Dear colleague,

The normal mass shift of a spectral line is fixed by the frequency of the line and the two nuclear masses, with no knowledge of the wave functions. For your strontium line at 461 nm it puts $^{88}$Sr higher in frequency than $^{86}$Sr by 94.3 MHz. The formula behind that number follows from a rescaling of lengths in the Schrödinger equation and, independently, from the rate at which a level moves when the nuclear mass is varied.

## Model, conventions and result

I take a point nucleus of mass $M$ and charge $Ze$ at $\mathbf R_0$, and $N$ electrons of mass $m$ and charge $-e$ at $\mathbf R_1,\dots,\mathbf R_N$. The particles move nonrelativistically, interact through Coulomb forces and feel no external field. With the momenta $\mathbf P_0,\mathbf P_1,\dots,\mathbf P_N$, the Hamiltonian in SI units is

$$H_{\rm lab}=\frac{\mathbf P_0^2}{2M}+\sum_{i=1}^N\frac{\mathbf P_i^2}{2m}+V. \tag{1}$$

The potential energy depends on the positions $\mathbf r_i=\mathbf R_i-\mathbf R_0$ of the electrons relative to the nucleus:

$$V=\frac{e^2}{4\pi\varepsilon_0}\left(-\sum_i\frac{Z}{r_i}+\sum_{i<j}\frac{1}{|\mathbf r_i-\mathbf r_j|}\right). \tag{2}$$

Spin enters through the antisymmetry of the electronic wave function and does not appear in the Hamiltonian. Two isotopes differ in this model by the value of $M$ and by nothing else.

My conventions are these:

- Energies are those of the atom at zero total momentum, counted from the state in which all particles are at rest and infinitely far apart.
- The frequency of a line is the Bohr frequency, $h\nu=E_b-E_a$, between an upper bound level $b$ and a lower bound level $a$.
- A prime marks the heavier isotope, $M'>M$, and the shift is $\delta\nu=\nu(M')-\nu(M)$. A positive shift is a shift to the blue.
- The label $\infty$ marks the atom with an infinitely heavy nucleus.

The recoil of the nucleus adds two kinds of term to the electronic Hamiltonian: squares of the momentum of one electron, and products of the momenta of two different electrons. The **normal mass shift** is defined as the shift obtained by keeping the first kind and dropping the second. With that definition every level $n$ obeys

$$E_n(M)=\frac{M}{M+m}\,E_n^\infty, \tag{3}$$

and every line is shifted by

$$\delta\nu=\nu(M)\,\frac{m\,(M'-M)}{M\,(M'+m)}. \tag{4}$$

## First derivation: rescaling the lengths

**Separating the centre of mass.** Let $M_t=M+Nm$ be the total mass. As new coordinates I use the $\mathbf r_i$ together with

$$\mathbf R=\frac{M\mathbf R_0+m\sum_i\mathbf R_i}{M_t},$$

and I write $\mathbf p_i=-i\hbar\nabla_{\mathbf r_i}$ and $\mathbf P=-i\hbar\nabla_{\mathbf R}$ for their momenta. Moving electron $i$ changes $\mathbf r_i$ and $\mathbf R$, while moving the nucleus changes $\mathbf R$ and all the $\mathbf r_i$. The chain rule therefore gives

$$\mathbf P_i=\mathbf p_i+\frac{m}{M_t}\mathbf P,\qquad \mathbf P_0=\frac{M}{M_t}\mathbf P-\sum_i\mathbf p_i .$$

The kinetic energies of the electrons and of the nucleus become

$$\sum_i\frac{\mathbf P_i^2}{2m}=\sum_i\frac{\mathbf p_i^2}{2m}+\frac{\mathbf P\cdot\sum_i\mathbf p_i}{M_t}+\frac{Nm\,\mathbf P^2}{2M_t^2},$$

$$\frac{\mathbf P_0^2}{2M}=\frac{\left(\sum_i\mathbf p_i\right)^2}{2M}-\frac{\mathbf P\cdot\sum_i\mathbf p_i}{M_t}+\frac{M\,\mathbf P^2}{2M_t^2}.$$

In the sum the mixed terms cancel, and the last terms combine into $\mathbf P^2/2M_t$. Since $V$ does not contain $\mathbf R$, the centre of mass moves freely, and its energy vanishes at $\mathbf P=0$.

**Sorting the recoil terms.** The square of the summed momenta is

$$\Big(\sum_i\mathbf p_i\Big)^2=\sum_i\mathbf p_i^2+2Q,\qquad Q=\sum_{i<j}\mathbf p_i\cdot\mathbf p_j .$$

The one-electron part has the same form as the electronic kinetic energy and merges with it. The internal Hamiltonian is thus

$$H_{\rm int}=\sum_i\frac{\mathbf p_i^2}{2\mu}+V+\frac{Q}{M},\qquad \frac1\mu=\frac1m+\frac1M. \tag{5}$$

The reduced mass $\mu$ pairs one electron with the bare nucleus, whatever the number of electrons. Dropping $Q/M$ leaves the Hamiltonian $H_M$ that defines the normal mass shift, which is to be compared with its infinite-mass limit:

$$H_M=\sum_i\frac{\mathbf p_i^2}{2\mu}+V,\qquad H_\infty=\sum_i\frac{\mathbf p_i^2}{2m}+V .$$

**Dilating the wave function.** Put

$$\eta=\frac{\mu}{m}=\frac{M}{M+m},$$

and define an operator $U$ that leaves the spins alone and acts on the positions by

$$(U\psi)(\mathbf r_1,\dots,\mathbf r_N)=\eta^{3N/2}\,\psi(\eta\mathbf r_1,\dots,\eta\mathbf r_N).$$

The prefactor compensates the change of the volume element in $3N$ dimensions, so $U$ preserves the norm. Its inverse is the dilation by $1/\eta$, so it is unitary. It treats all electrons alike and commutes with rotations and with inversion. It therefore preserves antisymmetry, orbital angular momentum, spin and parity.

Each derivative of $U\psi$ brings out one factor $\eta$. Each term of (2) is an inverse distance, so $V(\mathbf r_1,\dots,\mathbf r_N)=\eta\,V(\eta\mathbf r_1,\dots,\eta\mathbf r_N)$. As operator relations these two facts read

$$\mathbf p_i\,U=\eta\,U\,\mathbf p_i,\qquad V\,U=\eta\,U\,V. \tag{6}$$

The kinetic energy contains two momenta and acquires $\eta^2$, but its denominator $\mu=\eta m$ removes one of these factors:

$$\frac{\mathbf p_i^2}{2\mu}\,U=\frac{\eta^2}{\eta m}\,U\,\frac{\mathbf p_i^2}{2}=\eta\,U\,\frac{\mathbf p_i^2}{2m}.$$

Kinetic and potential energy now carry the same factor, and so

$$H_M=\eta\;U H_\infty U^{-1}. \tag{7}$$

If $H_\infty\psi_n=E_n^\infty\psi_n$, then $U\psi_n$ is an eigenfunction of $H_M$ with eigenvalue $\eta E_n^\infty$. Conversely, $U^{-1}$ turns every eigenfunction of $H_M$ into one of $H_\infty$. The levels correspond one to one, with the same quantum numbers and degeneracies and, because $\eta>0$, in the same order. This proves (3), with the electron repulsion fully included.

**Passing to the line.** Both levels carry the factor $\eta$, so their difference does too:

$$\nu(M)=\nu_\infty\frac{M}{M+m}=\nu_\infty-\frac{m\,\nu_\infty}{M+m}.$$

Subtracting this from the same expression for $M'$ gives

$$\delta\nu=K_{\rm NMS}\left(\frac{1}{M+m}-\frac{1}{M'+m}\right),\qquad K_{\rm NMS}=m\,\nu_\infty . \tag{8}$$

Equation (8) fixes my sign convention for the normal mass shift constant $K_{\rm NMS}$, which is positive and has the dimension of frequency times mass. The bracket equals $(M'-M)/[(M+m)(M'+m)]$. Inserting $\nu_\infty=\nu(M)(M+m)/M$ cancels the factor $M+m$ and leaves (4).

## Second derivation: following a level as the mass changes

**Recoil from momentum conservation.** I start again from (1). A common displacement of all particles leaves $V$ unchanged, so the total momentum commutes with $H_{\rm lab}$, and I may choose a state $\Psi$ in which it is zero:

$$\mathbf P_0\Psi=-\sum_i\mathbf P_i\,\Psi .$$

All the momenta commute with each other. Applying $\mathbf P_0$ a second time therefore gives the kinetic energy of the nucleus in terms of the electrons:

$$\frac{\mathbf P_0^2}{2M}\Psi=\frac{1}{2M}\sum_i\mathbf P_i^2\,\Psi+\frac1M\sum_{i<j}\mathbf P_i\cdot\mathbf P_j\,\Psi .$$

No derivative with respect to $\mathbf R_0$ remains in the Schrödinger equation. I can thus evaluate it at $\mathbf R_0=0$, where the electron positions are the $\mathbf r_i$ and their momenta are $\mathbf p_i=-i\hbar\nabla_i$.

The first sum on the right is $m/M$ times the electronic kinetic energy $T=\sum_i\mathbf p_i^2/2m$. The second is the two-electron term, which the definition of the normal shift drops. What is left is

$$H(\xi)=\xi\,T+V,\qquad \xi=1+\frac{m}{M}. \tag{9}$$

I treat $\xi$ as a continuous parameter, with $\xi=1$ for an infinitely heavy nucleus. I suppose that the level of interest has a normalised eigenfunction $\psi(\xi)$ and an energy $E(\xi)$ that are differentiable in $\xi$. Angle brackets denote expectation values in this state, at the current value of $\xi$.

**The slope of the level.** Differentiating $E=\langle\psi|H|\psi\rangle$ gives one term from the operator and two from the wave function. Since $H\psi=E\psi$ and $H$ is Hermitian, the latter two combine into a derivative of the norm:

$$\frac{dE}{d\xi}=\Big\langle\frac{\partial H}{\partial\xi}\Big\rangle+E\,\frac{d}{d\xi}\langle\psi|\psi\rangle .$$

The norm is constant, and we obtain the Hellmann–Feynman relation

$$\frac{dE}{d\xi}=\langle T\rangle. \tag{10}$$

**The kinetic energy from the virial theorem.** Consider the operator $G=\sum_i\mathbf r_i\cdot\mathbf p_i$. I suppose that $\psi$ falls off fast enough for $\langle G\rangle$ to exist and for surface terms to vanish when $H$ is moved from one side of a matrix element to the other. Then

$$\langle[H,G]\rangle=E\langle G\rangle-\langle G\rangle E=0 .$$

The canonical commutation relations give $[\mathbf p_i^2,\mathbf r_i]=-2i\hbar\,\mathbf p_i$ and $[V,\mathbf p_i]=i\hbar\nabla_iV$. Hence

$$\frac{i}{\hbar}[H,G]=2\xi\,T-\sum_i\mathbf r_i\cdot\nabla_iV,$$

and the expectation value of this equation is the virial theorem,

$$2\xi\langle T\rangle=\Big\langle\sum_i\mathbf r_i\cdot\nabla_iV\Big\rangle. \tag{11}$$

The right side can be evaluated force by force. For the attraction to the nucleus, $\mathbf r_i\cdot\nabla_i(1/r_i)=-1/r_i$. For the repulsion within a pair, both electrons contribute:

$$(\mathbf r_i\cdot\nabla_i+\mathbf r_j\cdot\nabla_j)\frac{1}{|\mathbf r_i-\mathbf r_j|}=-\frac{(\mathbf r_i-\mathbf r_j)\cdot(\mathbf r_i-\mathbf r_j)}{|\mathbf r_i-\mathbf r_j|^3}=-\frac{1}{|\mathbf r_i-\mathbf r_j|}.$$

Every term of (2) is reproduced with the opposite sign, so (11) becomes $2\xi\langle T\rangle=-\langle V\rangle$. Together with $E=\xi\langle T\rangle+\langle V\rangle$ this yields

$$\xi\langle T\rangle=-E. \tag{12}$$

**Integrating the slope.** Equations (10) and (12) hold at each value of $\xi$, and eliminating $\langle T\rangle$ between them removes all reference to the wave function:

$$\frac{dE}{d\xi}=-\frac{E}{\xi},\qquad\text{or}\qquad\frac{d}{d\xi}(\xi E)=0. \tag{13}$$

The product $\xi E$ is constant along the level. Its value at $\xi=1$ is $E^\infty$, so $E=E^\infty/(1+m/M)$, which is (3). No expansion in $m/M$ has been made, because the slope was integrated with the eigenfunction belonging to each intermediate mass.

Applied to both levels of the line, (13) gives $\xi'\nu(M')=\xi\,\nu(M)$, with $\xi'=1+m/M'$. Therefore

$$\frac{\delta\nu}{\nu(M)}=\frac{\xi-\xi'}{\xi'}=\frac{m/M-m/M'}{1+m/M'}=\frac{m\,(M'-M)}{M\,(M'+m)},$$

which is (4).

**The direction of the shift.** Since $\langle T\rangle$ is positive, (10) says that recoil raises every bound level. By (12) the lower level of a line, being the more tightly bound, has the larger kinetic energy, and so it rises more than the upper level. Recoil thus narrows the gap and moves the line to the red of $\nu_\infty$. The heavier nucleus has the smaller $\xi$ and narrows the gap less, which leaves its line to the blue of the lighter isotope's.

The plot below shows the recoil displacement $\nu(M)-\nu_\infty=-K_{\rm NMS}/(M+m)$ of your strontium line against the nuclear mass, with $K_{\rm NMS}$ held at 356.7 GHz u. The displacement is negative throughout and shrinks as the nucleus gets heavier. The two points mark $^{86}$Sr, 4153.60 MHz to the red of $\nu_\infty$, and $^{88}$Sr, 4059.25 MHz to the red; their difference in height is the normal mass shift of 94.35 MHz.

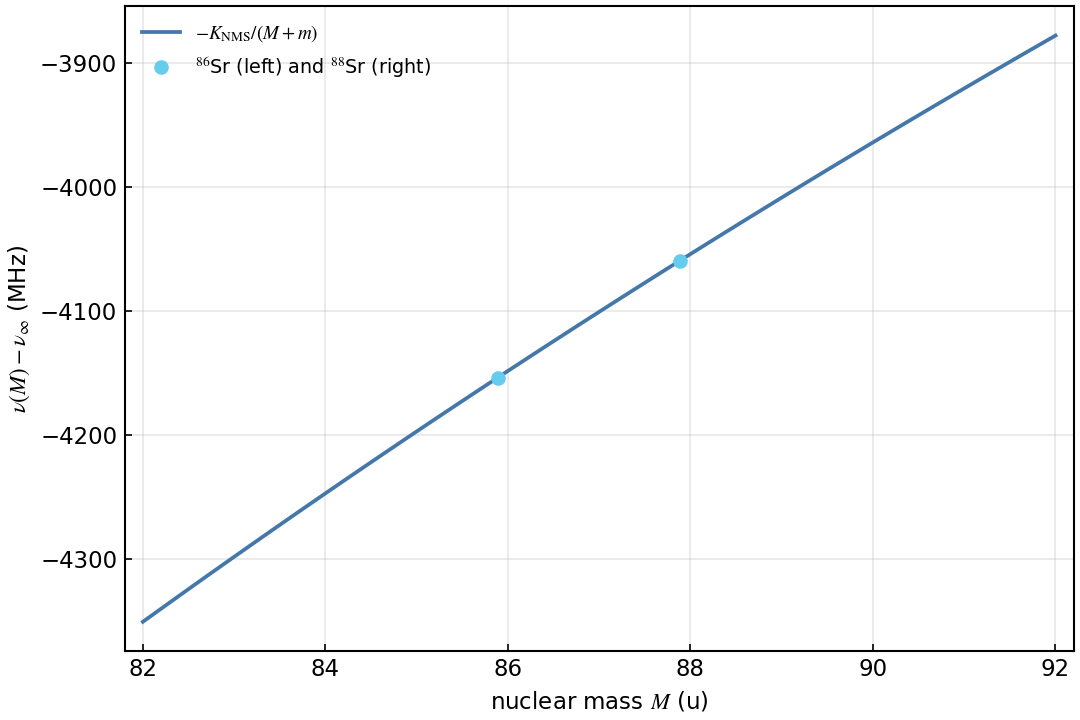

## What each route assumes

**Premises common to both.** Both derivations use the nonrelativistic Hamiltonian (1), its invariance under translations, and a potential that is the same for the two isotopes. Both drop the two-electron recoil term by definition. Neither needs a central field, independent electrons, a coupling scheme or a small value of $m/M$.

**The first route** assumes a property of the whole operator: the potential scales as an inverse length at all separations, and the dilation maps the space of allowed wave functions onto itself. A nuclear radius or a confining wall would bring in a fixed length, which $U$ would change, and (7) would then relate two different problems.

In return this route asks nothing of the individual state. The unitary equivalence (7) covers degenerate levels and the continuum, so ionisation thresholds scale by $\eta$ as well. It also supplies the wave functions: every mean distance in the state $U\psi_n$ is $1/\eta$ times that in $\psi_n$.

**The second route** assumes properties of the two states of the line. Each must be normalisable, must fall off fast enough for the virial theorem, and must continue differentiably in $\xi$. For a degenerate level this means following a differentiable branch of eigenfunctions. Equation (4) needs these conditions between $\xi'$ and $\xi$, and (3) needs them all the way to $\xi=1$. The route makes no statement about continuum states.

In return, the Coulomb form enters at a single step, the passage from (11) to (12). For another mass-independent local potential whose states meet the same conditions, (10) and (11) still hold. Adding $\langle V\rangle$ to both sides of (11) and using (10) gives

$$\xi\frac{dE}{d\xi}=-E+\langle W\rangle,\qquad W=V+\sum_i\mathbf r_i\cdot\nabla_iV .$$

The departure of a level from the law (13) is thus the expectation value of a known operator, which vanishes for Coulomb forces.

**The property on which both depend.** Neither derivation uses a result of the other, but both rest on $V$ being homogeneous of degree $-1$ in the coordinates. To see what that degree decides, replace $V$ by a binding potential that is homogeneous of degree $k$, with $k>-2$ and $k\neq0$.

In the first route, a dilation by a factor $s$ multiplies the kinetic term by $\xi s^2$ and the potential by $s^{-k}$, relative to $H_\infty$. The two factors agree for $s=\xi^{-1/(k+2)}$. In the second route, Euler's theorem turns (11) into $2\xi\langle T\rangle=k\langle V\rangle$, so that $\xi\,dE/d\xi=kE/(k+2)$. Either way,

$$E(\xi)=\xi^{\,k/(k+2)}\,E^\infty .$$

The Coulomb value $k=-1$ returns (3). Harmonic forces, with $k=2$, give $E\propto\sqrt\xi$ and would put the heavier isotope to the red. Both the size and the sign of (4) therefore depend on the force law.

**The term that both leave out.** By (6), the operator $Q$ acquires a factor $\eta^2$ under the dilation. Since $\eta/M=1/(M+m)$, the complete internal Hamiltonian (5) satisfies

$$H_{\rm int}=\eta\;U\left(H_\infty+\frac{Q}{M+m}\right)U^{-1}.$$

Take isolated levels of $H_\infty$, with states chosen to diagonalise $Q$ within each level. First-order perturbation theory then adds $\langle Q\rangle_n/(M+m)$ to level $n$, the expectation value being taken at infinite nuclear mass. To first order in the inverse nuclear masses, the whole mass shift is

$$\delta\nu_{\rm mass}=(K_{\rm NMS}+K_{\rm SMS})\left(\frac{1}{M+m}-\frac{1}{M'+m}\right),\qquad K_{\rm SMS}=-\frac{\langle Q\rangle_b-\langle Q\rangle_a}{h}. \tag{14}$$

The added part is the specific mass shift. It is absent for one electron, where $Q$ contains no pair. For several electrons it enters at the same order as the normal shift and with the same mass factor, so comparing further isotope pairs cannot separate the two at this order.

## The numbers for your strontium line

I take 461 nm as the given vacuum wavelength in $^{86}$Sr, and 85.9093 u and 87.9056 u as the given masses of the neutral atoms $^{86}$Sr and $^{88}$Sr, where u is the atomic mass unit. The formulas call for nuclear masses. I obtain them by subtracting 38 electron masses from each atomic mass, leaving out the mass equivalent of the electronic binding energy.

One atomic mass unit is 1822.9 electron masses. By (8), $K_{\rm NMS}$ expressed in GHz u is therefore $\nu_\infty$ in GHz divided by 1822.9. With the inputs taken at face value, the results are:

| Quantity | Value |
|---|---|
| Nuclear mass $M$ of $^{86}$Sr | 85.8885 u |
| Nuclear mass $M'$ of $^{88}$Sr | 87.8848 u |
| Line frequency $\nu(M)$ | 650.3 THz |
| Constant $K_{\rm NMS}$ | 356.7 GHz u |
| Recoil displacement $\nu_\infty-\nu(M)$ | 4153.60 MHz |
| Recoil displacement $\nu_\infty-\nu(M')$ | 4059.25 MHz |
| Normal mass shift $\delta\nu$ | 94.35 MHz |
| Fractional shift $\delta\nu/\nu(M)$ | 1.45 × 10⁻⁷ |

In terms of the vacuum wavelength $\lambda=c/\nu$, the same result reads

$$\lambda(M')-\lambda(M)=-\lambda(M)\,\frac{m\,(M'-M)}{M'\,(M+m)},$$

so the normal shift makes the wavelength of $^{88}$Sr shorter by 0.0669 pm.

To first order in the inverse masses, (4) reduces to

$$\delta\nu\simeq m\,\nu(M)\left(\frac1M-\frac1{M'}\right).$$

This expression is larger than (4) by the factor $1+m/M'$, a relative excess of 6.24 × 10⁻⁶ for your pair. If you also replace the nuclear masses by the mass numbers times u, it gives 94.28 MHz, which is 0.075 percent below the value in the table.

When you subtract 94.3 MHz from a measured difference $\nu(^{88}\mathrm{Sr})-\nu(^{86}\mathrm{Sr})$, the remainder contains the specific mass shift and any effect that lies outside the Hamiltonian (1). The normal part is to the blue for every line of the model, whereas the whole first-order mass shift (14) is to the blue when $K_{\rm SMS}>-K_{\rm NMS}$.